## Sheet density of a nonparabolic subband: from which zero does the energy count?

**Question**

I am modelling an In$_x$Ga$_{1-x}$As nanosheet ($x$ = 0.53) at 300 K in strong inversion. For a parabolic subband with edge $E_n$ I can write the sheet density as

$$N=\frac{m\,kT}{\pi\hbar^2}\,\ln\left(1+e^{(E_F-E_n)/kT}\right).$$

Now I want to use the nonparabolic dispersion $E(1+\alpha E)=\hbar^2K^2/2m$ instead. I expect a density of states with a factor $1+2\alpha E$, but is $E$ in that factor counted from the bulk band edge or from the subband edge? And what does the density integral become? I would like to see every step, and one worked number.

---

**Answer**

With the bulk parameters $m$ and $\alpha$, the energy counts from the **bulk band edge**. For one spin-degenerate subband,

$$\boxed{N_n=\frac{m\,kT}{\pi\hbar^2}\Big[(1+2\alpha E_n)\,F_0(\eta_n)+2\alpha kT\,F_1(\eta_n)\Big],\qquad \eta_n=\frac{E_F-E_n}{kT}}$$

Here $F_j$ is the normalized Fermi integral

$$F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{x^j\,dx}{1+e^{x-\eta}} .$$

You may also count from the subband edge, provided that you change both the mass and the nonparabolicity parameter. Step 2 shows how.

### Premises and conventions

1. The conduction-band edge is uniform across the sheet, $0<z<t$, and is the zero of energy. $E$, $E_n$ and $E_F$ are all measured from it.
2. There is one isotropic valley, with band-edge mass $m$ and nonparabolicity $\alpha>0$. Its dispersion is
$$\gamma(E)\equiv E(1+\alpha E)=\frac{\hbar^2K^2}{2m},\qquad E\ge 0,$$
and this form is used at every energy in the density integral.
3. The surfaces are hard walls. The allowed values of $K^2$ are the eigenvalues of $-\nabla^2$ for envelope functions that vanish at $z=0$ and $z=t$ and are periodic in the plane over a large area $A$.
4. Each envelope state holds two electrons, one per spin, and the occupation is the Fermi–Dirac function $f(E)=1/(1+e^{(E-E_F)/kT})$.

"Strong inversion" means here that the Fermi level lies above the lowest subband edge, so that $\eta_1>0$. The gate enters through the value of $E_F$ relative to the band edge.

### Step 1: the subband edge

The envelope functions that meet premise 3 are

$$\psi\propto \sin\left(\frac{n\pi z}{t}\right)e^{i\mathbf k\cdot\mathbf r},\qquad n=1,2,\dots$$

where $\mathbf r$ and $\mathbf k$ lie in the plane. Applying $-\nabla^2$ gives $K^2=k^2+(n\pi/t)^2$. The dispersion becomes

$$\gamma(E)=\frac{\hbar^2k^2}{2m}+\gamma_n,\qquad \gamma_n=\frac{\hbar^2\pi^2n^2}{2mt^2}.$$

Since $\gamma'(E)=1+2\alpha E>0$, the energy rises with $k$, and the subband minimum is at $k=0$. There $E_n(1+\alpha E_n)=\gamma_n$. The positive root of this quadratic is

$$E_n=\frac{\sqrt{1+4\alpha\gamma_n}-1}{2\alpha}=\frac{2\gamma_n}{1+\sqrt{1+4\alpha\gamma_n}} .$$

The second form follows on multiplying numerator and denominator by $\sqrt{1+4\alpha\gamma_n}+1$. It shows that $E_n<\gamma_n$: nonparabolicity lowers the subband edge below its parabolic value.

### Step 2: the in-plane dispersion

Subtract $\gamma(E_n)=\gamma_n$ from the dispersion:

$$\frac{\hbar^2k^2}{2m}=\gamma(E)-\gamma(E_n)=(E-E_n)+\alpha(E^2-E_n^2)=(E-E_n)\big[1+\alpha(E+E_n)\big].$$

The bracket contains the sum $E+E_n$, so the confinement energy does not drop out of the in-plane motion.

To see what this means, let $\varepsilon=E-E_n$ be the energy above the subband edge. Then $E+E_n=2E_n+\varepsilon$, and

$$\frac{\hbar^2k^2}{2m}=(1+2\alpha E_n)\,\varepsilon+\alpha\varepsilon^2 .$$

Division by $1+2\alpha E_n$ restores the original form,

$$\varepsilon(1+\alpha_n\varepsilon)=\frac{\hbar^2k^2}{2m_n},\qquad m_n=m(1+2\alpha E_n),\qquad \alpha_n=\frac{\alpha}{1+2\alpha E_n}.$$

So the subband is again a nonparabolic band of the same type, with a heavier edge mass and a smaller nonparabolicity parameter. This settles the choice of zero, because

$$m_n(1+2\alpha_n\varepsilon)=m(1+2\alpha E_n+2\alpha\varepsilon)=m(1+2\alpha E).$$

The pair $(m,\alpha)$ goes with $E$, and the pair $(m_n,\alpha_n)$ goes with $\varepsilon$. Combining the bulk pair with $\varepsilon$ would drop the term $2\alpha E_n$.

### Step 3: the density of states

Periodicity over the area $A$ gives one $\mathbf k$ point per area $(2\pi)^2/A$ of the $\mathbf k$ plane. Because $E$ rises with $k$, the states of subband $n$ below energy $E$ fill a disk of area $\pi k^2$. With two spins, their number per unit area of the sheet is

$$\mathcal N_n(E)=2\,\frac{\pi k^2}{(2\pi)^2}=\frac{k^2}{2\pi}.$$

Insert $k^2$ from Step 2:

$$\mathcal N_n(E)=\frac{m}{\pi\hbar^2}\,(E-E_n)\big[1+\alpha(E+E_n)\big].$$

The product on the right is $E-E_n+\alpha(E^2-E_n^2)$, whose derivative with respect to $E$ is $1+2\alpha E$. Hence

$$g_n(E)=\frac{d\mathcal N_n}{dE}=\frac{m}{\pi\hbar^2}(1+2\alpha E)\quad\text{for }E>E_n,\qquad g_n(E)=0\quad\text{for }E<E_n .$$

The parabolic step of constant height becomes a step of height $m(1+2\alpha E_n)/\pi\hbar^2$ followed by a linear rise.

### Step 4: the sheet density

Fill these states with the Fermi–Dirac function:

$$N_n=\int_{E_n}^{\infty}g_n(E)f(E)\,dE .$$

Substitute $E=E_n+kT\,x$, so that $dE=kT\,dx$ and $(E-E_F)/kT=x-\eta_n$:

$$N_n=\frac{m\,kT}{\pi\hbar^2}\int_0^\infty\frac{1+2\alpha E_n+2\alpha kT\,x}{1+e^{x-\eta_n}}\,dx .$$

The part of the numerator that is independent of $x$ gives $(1+2\alpha E_n)F_0(\eta_n)$, since $\Gamma(1)=1$. The part linear in $x$ gives $2\alpha kT\,F_1(\eta_n)$, since $\Gamma(2)=1$. Their sum is the boxed result.

### Step 5: the two Fermi integrals

**$F_0$.** The function $-\ln(1+e^{\eta-x})$ has the $x$-derivative $1/(1+e^{x-\eta})$. It vanishes as $x\to\infty$, so

$$F_0(\eta)=\ln(1+e^\eta)=\eta+\ln(1+e^{-\eta}).$$

**$F_1$ for $\eta\le0$.** For $x>0$ we have $e^{\eta-x}<1$, and the Fermi function is a geometric series:

$$\frac{1}{1+e^{x-\eta}}=\sum_{s=1}^\infty(-1)^{s+1}e^{s(\eta-x)} .$$

With $\int_0^\infty x\,e^{-sx}dx=1/s^2$ this gives

$$F_1(\eta)=\sum_{s=1}^\infty(-1)^{s+1}\frac{e^{s\eta}}{s^2},\qquad F_1(0)=\frac{\pi^2}{12}.$$

Integration term by term is justified because $\sum_s e^{s\eta}/s^2$ converges for $\eta\le0$.

**$F_1$ for $\eta>0$.** The Fermi function depends on $x-\eta$, so its $\eta$-derivative is minus its $x$-derivative. Integration by parts then gives

$$F_1'(\eta)=-\int_0^\infty x\,\frac{d}{dx}\left(\frac{1}{1+e^{x-\eta}}\right)dx=\int_0^\infty\frac{dx}{1+e^{x-\eta}}=F_0(\eta).$$

The boundary term vanishes at both ends. It follows that

$$\frac{d}{d\eta}\big[F_1(\eta)+F_1(-\eta)\big]=F_0(\eta)-F_0(-\eta)=\eta .$$

Integrating from $0$, where the bracket equals $2F_1(0)=\pi^2/6$, we find

$$F_1(\eta)=\frac{\eta^2}{2}+\frac{\pi^2}{6}-F_1(-\eta).$$

The last term is supplied by the series above.

### Step 6: the form for strong inversion

Put these expressions into the boxed result, with $kT\,\eta_n=E_F-E_n$. The terms that are polynomial in $\eta_n$ combine as

$$(1+2\alpha E_n)(E_F-E_n)+\alpha(E_F-E_n)^2=(E_F-E_n)\big[1+\alpha(E_F+E_n)\big],$$

and the density becomes

$$N_n=\frac{m}{\pi\hbar^2}\left\{(E_F-E_n)\big[1+\alpha(E_F+E_n)\big]+\frac{\pi^2}{3}\alpha(kT)^2+R_n\right\},$$

$$R_n=kT\Big[(1+2\alpha E_n)\ln(1+e^{-\eta_n})-2\alpha kT\,F_1(-\eta_n)\Big].$$

No approximation has been made. For $\eta_n>0$, both $\ln(1+e^{-\eta_n})$ and $F_1(-\eta_n)$ lie between $0$ and $e^{-\eta_n}$: the first because $\ln(1+y)<y$ for $y>0$, the second because $1/(1+e^{x+\eta_n})<e^{-x-\eta_n}$ under the integral. The remainder is a difference of two positive terms, so

$$|R_n|<kT\,e^{-\eta_n}\,\max(1+2\alpha E_n,\;2\alpha kT).$$

It falls off exponentially as the Fermi level moves up into the subband.

### Step 7: limits, and the way back to the Fermi level

- **Parabolic band.** For $\alpha\to0$ the boxed result becomes $(m\,kT/\pi\hbar^2)\ln(1+e^{\eta_n})$, the formula in your question.
- **Zero temperature.** For $E_F>E_n$ and $T\to0$, the last two terms in the braces vanish. What remains is $\mathcal N_n(E_F)=k_F^2/2\pi$, the count of states inside the Fermi circle.
- **Low density.** For $\eta_n\to-\infty$, both Fermi integrals tend to $e^{\eta_n}$, and
$$N_n\to\frac{m\,kT}{\pi\hbar^2}\,(1+2\alpha E_n+2\alpha kT)\,e^{\eta_n}.$$

If the density is given and you need $E_F$, differentiate the boxed result at fixed $E_n$, with $F_1'=F_0$ and $F_0'(\eta)=1/(1+e^{-\eta})$:

$$\frac{\partial N_n}{\partial E_F}=\frac{m}{\pi\hbar^2}\left[\frac{1+2\alpha E_n}{1+e^{-\eta_n}}+2\alpha kT\,F_0(\eta_n)\right]>0 .$$

The density therefore rises steadily with $E_F$, from zero without bound, and each positive density belongs to one Fermi level. For $T\to0$ and $E_F>E_n$ the derivative tends to $g_n(E_F)$, in agreement with Step 3.

### Worked number

No measured band parameters enter here. Your nanosheet is represented by a model sheet with an assumed band-edge mass $m$ = 0.04 $m_e$ and an assumed nonparabolicity $\alpha$ = 1.2 eV$^{-1}$. The results belong to this model and are not measured properties of the alloy. The given conditions are a thickness $t$ = 8 nm, a temperature of 300 K, and a Fermi level $E_F$ = 0.3 eV above the band edge.

**Subband edge.** Step 1 gives $\gamma_1$ = 147 meV and $E_1$ = 127 meV. The edge mass of the subband is $m_1$ = 0.0522 $m_e$.

**Fermi integrals.** With $kT$ = 25.9 meV, the reduced Fermi level is $\eta_1$ = 6.68. It is positive, so the sheet is in strong inversion as defined above. The integrals are $F_0(\eta_1)$ = 6.68 and $F_1(\eta_1)$ = 23.9.

**Density.** The prefactor $m\,kT/\pi\hbar^2$ is 4.32 × 10¹¹ cm$^{-2}$. The three parts of the boxed result are:

| Part of the bracket | Contribution to $N_1$ (cm$^{-2}$) |
|---|---|
| $F_0$ | 2.88 × 10¹² |
| $2\alpha E_1F_0$ | 8.82 × 10¹¹ |
| $2\alpha kT\,F_1$ | 6.41 × 10¹¹ |
| Sum | 4.41 × 10¹² |

The middle row is the part that would be lost by combining the bulk $m$ and $\alpha$ with an energy counted from the subband edge. In this model it is larger than the row below it.

The gap between the full density and the density without the part $2\alpha E_1F_0$ widens as the Fermi level rises. Both are plotted against $E_F$, together with the $F_0$ part alone, for the model sheet with $t$ = 8 nm, $T$ = 300 K, $m$ = 0.04 $m_e$ and $\alpha$ = 1.2 eV$^{-1}$. The vertical line marks the subband edge $E_1$.

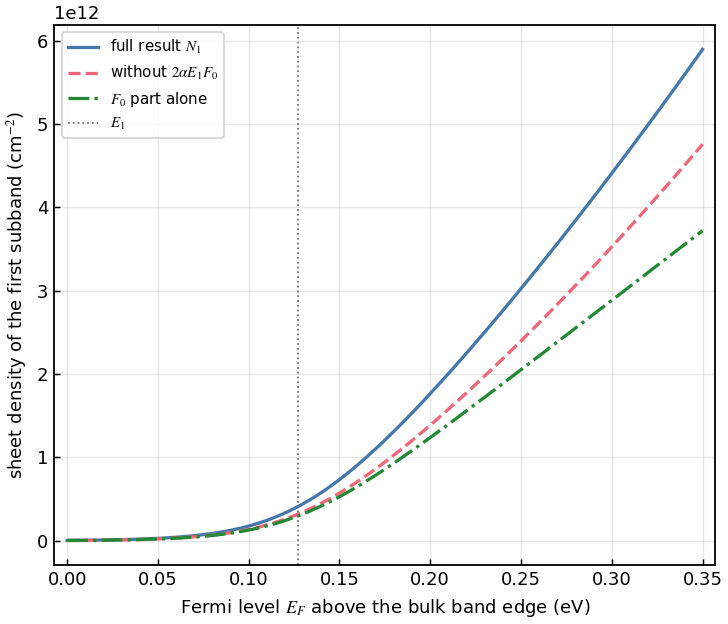

**Two checks.** The strong-inversion form of Step 6 without $R_1$ gives 4.41 × 10¹² cm$^{-2}$, which agrees with the full result to better than one part in a thousand. The second subband has its edge at $E_2$ = 398 meV, above the Fermi level, and the same boxed formula gives it 1.97 × 10¹⁰ cm$^{-2}$, less than one percent of $N_1$.

The first subband of the model sheet thus holds **$N_1$ = 4.41 × 10¹² cm$^{-2}$**.